\section*{Coupled-pair equation for the H$^-$ singlet}

\textbf{Problem.} Treat H$^-$ nonrelativistically, with a fixed point nucleus. In atomic units (hartree $E_h$, bohr $a_0$), $H=h_1+h_2+r_{12}^{-1}$ with $h=-\tfrac12\nabla^2-1/r$. Represent all operators in an assumed basis of real orthonormal orbitals,
\begin{equation}
\phi\propto e^{-\zeta r},\qquad s\propto(3-2\zeta r)e^{-\zeta r},\qquad p_k\propto x_k e^{-\eta r}\quad(k=1,2,3),
\end{equation}
with $\zeta=\tfrac{11}{16}\,a_0^{-1}$ and $\eta=1\,a_0^{-1}$. The Fock operator is $f=h+v$, where $v=2\hat J-\hat K$ contains the Coulomb and exchange operators of $\phi$. Spherical symmetry and $f_{\phi s}=\zeta(\zeta-\tfrac{11}{16})/\sqrt3=0$ make $f$ diagonal, so $\phi$ is a Hartree--Fock orbital: $f\phi=e\phi$. The one-electron matrix elements are
\begin{center}
\begin{tabular}{lccc}
$a$ & $\phi$ & $s$ & $p_k$\\ \hline
$h_{aa}/E_h$ & $-0.45117$ & $-0.13607$ & $0$\\
$v_{aa}/E_h$ & $0.42969$ & $0.60156$ & $0.69837$
\end{tabular}
\end{center}
and $J=\langle\phi\phi|r_{12}^{-1}|\phi\phi\rangle=v_{\phi\phi}$. The doubly excited $^1S$ functions are $\Phi_1=s(1)s(2)$ and $\Phi_2=3^{-1/2}\sum_k p_k(1)p_k(2)$. The integrals $b_i=\langle\Phi_i|r_{12}^{-1}|\phi\phi\rangle$ and $G_{ij}=\langle\Phi_i|r_{12}^{-1}|\Phi_j\rangle$ are
\begin{equation}
\mathbf b=\begin{pmatrix} 0.08594 \\ 0.13481 \end{pmatrix}E_h,\qquad
\mathbf G=\begin{pmatrix} 0.30078 & 0.02975 \\ 0.02975 & 0.43359 \end{pmatrix}E_h .
\end{equation}
Omit single excitations. (a) Derive the pair equation. (b) Find the energy at second and third order and in linear and full coupled-cluster doubles (CCD). Is the ion bound? (c) Compare CCD with doubles configuration interaction (CI) for $N=100$ noninteracting ions.

\textbf{Solution.} (a) Write $\psi=\phi\phi+\tau$ with $q_1q_2\tau=\tau$, where $q=1-|\phi\rangle\langle\phi|$. Two electrons cannot be doubly excited twice, so this is both the CCD and the doubles-CI function. With $E_{\rm HF}=2e-J$,
\begin{equation}
H-E_{\rm HF}=f_1+f_2-2e+W,\qquad W=r_{12}^{-1}-v_1-v_2+J .
\end{equation}
Project $(H-E_{\rm HF}-\epsilon)\psi$ with $\langle\phi\phi|$ and with $q_1q_2$, and set both projections to zero. One-electron operators do not connect $\phi\phi$ with $\tau$, and $q$ commutes with $f$. Hence $\epsilon=\langle\phi\phi|r_{12}^{-1}|\tau\rangle$ and
\begin{equation}\label{eq:pair}
(f_1+f_2-2e)\tau=-q_1q_2\left[r_{12}^{-1}\phi\phi+(W-\epsilon)\tau\right],
\end{equation}
the Bethe--Goldstone, or coupled-pair, equation.

(b) With $\tau=t_1\Phi_1+t_2\Phi_2$, Eq.~\eqref{eq:pair} becomes
\begin{equation}\label{eq:matrix}
\mathbf D\mathbf t=-\mathbf b-(\mathbf W-\epsilon)\mathbf t,\qquad \epsilon=\mathbf b^T\mathbf t .
\end{equation}
The data give $e=-0.02148\,E_h$, $E_{\rm HF}=-0.47266\,E_h$ and
\begin{equation}
\begin{aligned}
\mathbf D&=2\,\mathrm{diag}(f_{ss}-e,\,f_{pp}-e)=\mathrm{diag}(0.97396,\,1.43971)\,E_h,\\
\mathbf W&=\mathbf G+J-2\,\mathrm{diag}(v_{ss},v_{pp})=\begin{pmatrix} -0.47266 & 0.02975 \\ 0.02975 & -0.53346 \end{pmatrix}E_h .
\end{aligned}
\end{equation}
Count $\mathbf b$ and $\mathbf W$ as first order; $\epsilon\mathbf t$ then starts at third order. The first iterate is $\mathbf t^{(1)}=-\mathbf D^{-1}\mathbf b$, and the second-order amplitude is $\mathbf t^{(2)}=-\mathbf D^{-1}\mathbf W\mathbf t^{(1)}$. Therefore
\begin{equation}
\begin{aligned}
E_2&=\mathbf b^T\mathbf t^{(1)}=-0.02021\,E_h,\\
E_3&=\mathbf b^T\mathbf t^{(2)}=\langle\tau^{(1)}|W|\tau^{(1)}\rangle=-0.00787\,E_h .
\end{aligned}
\end{equation}
The matrix $\mathbf A=\mathbf D+\mathbf W$ is positive definite. Eliminating $\mathbf t$ from Eq.~\eqref{eq:matrix} gives
\begin{equation}\label{eq:root}
\epsilon=-\mathbf b^T(\mathbf A-\epsilon)^{-1}\mathbf b .
\end{equation}
Its negative root is the CCD correlation energy; dropping $\epsilon$ on the right gives linear CCD.
\begin{center}
\begin{tabular}{lcc}
 & correlation energy$/E_h$ & total energy$/E_h$\\ \hline
second order & $-0.02021$ & $-0.49286$\\
through third order & $-0.02807$ & $-0.50073$\\
linear CCD & $-0.03333$ & $-0.50599$\\
CCD & $-0.03190$ & $-0.50456$
\end{tabular}
\end{center}
The second-order energy lies above the threshold $-\tfrac12E_h$ of H plus a free electron; the CCD energy lies $0.124$ eV below it. The latter energy is an eigenvalue of $H$ in the span of $\phi\phi,\Phi_1,\Phi_2$. By the variational principle H$^-$ is bound, and this margin is a lower bound on its detachment energy.

(c) The CCD exponential factorizes into a product of $N$ functions $\psi$, so the correlation energy is $N\epsilon=-3.19\,E_h$. In doubles CI each ion obeys $(\mathbf A-\Delta_N)\mathbf t=-\mathbf b$, with the total correlation energy $\Delta_N=N\mathbf b^T\mathbf t$ in place of $\epsilon$. Thus Eq.~\eqref{eq:root} is replaced by
\begin{equation}
\Delta_N=-N\,\mathbf b^T(\mathbf A-\Delta_N)^{-1}\mathbf b ,
\end{equation}
whose negative root is $-1.25\,E_h$, or $39.1$\,\% of $N\epsilon$. As $N\to\infty$, $|\Delta_N|$ grows without bound, so $\Delta_N^2/N\to\mathbf b^T\mathbf b$ and
\begin{equation}
\Delta_N\sim-\sqrt N\,|\mathbf b|,\qquad |\mathbf b|=0.160\,E_h .
\end{equation}
The doubles-CI correlation energy per ion vanishes as $N^{-1/2}$, while that of CCD stays $\epsilon$.

The magnitude of the correlation energy per ion is plotted against $N$ on logarithmic axes, for the same basis with $\eta=1\,a_0^{-1}$. CCD and doubles CI agree for one ion, where both give $|\epsilon|=0.03190\,E_h$. As ions are added, CCD keeps this value, while doubles CI falls steadily and approaches the asymptote $|\mathbf b|/\sqrt N$ from below.

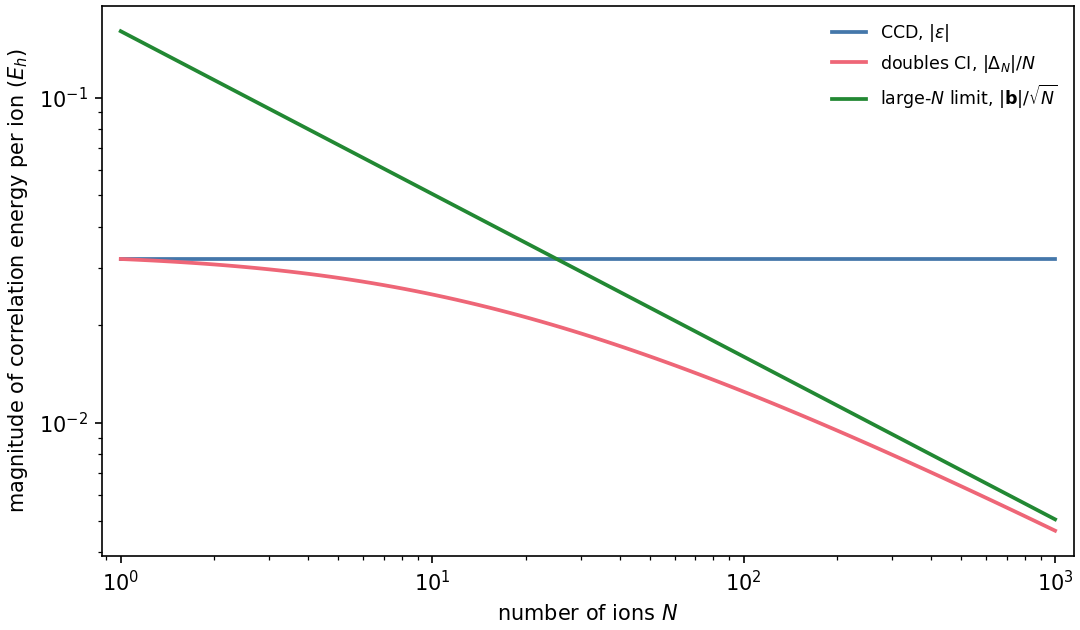

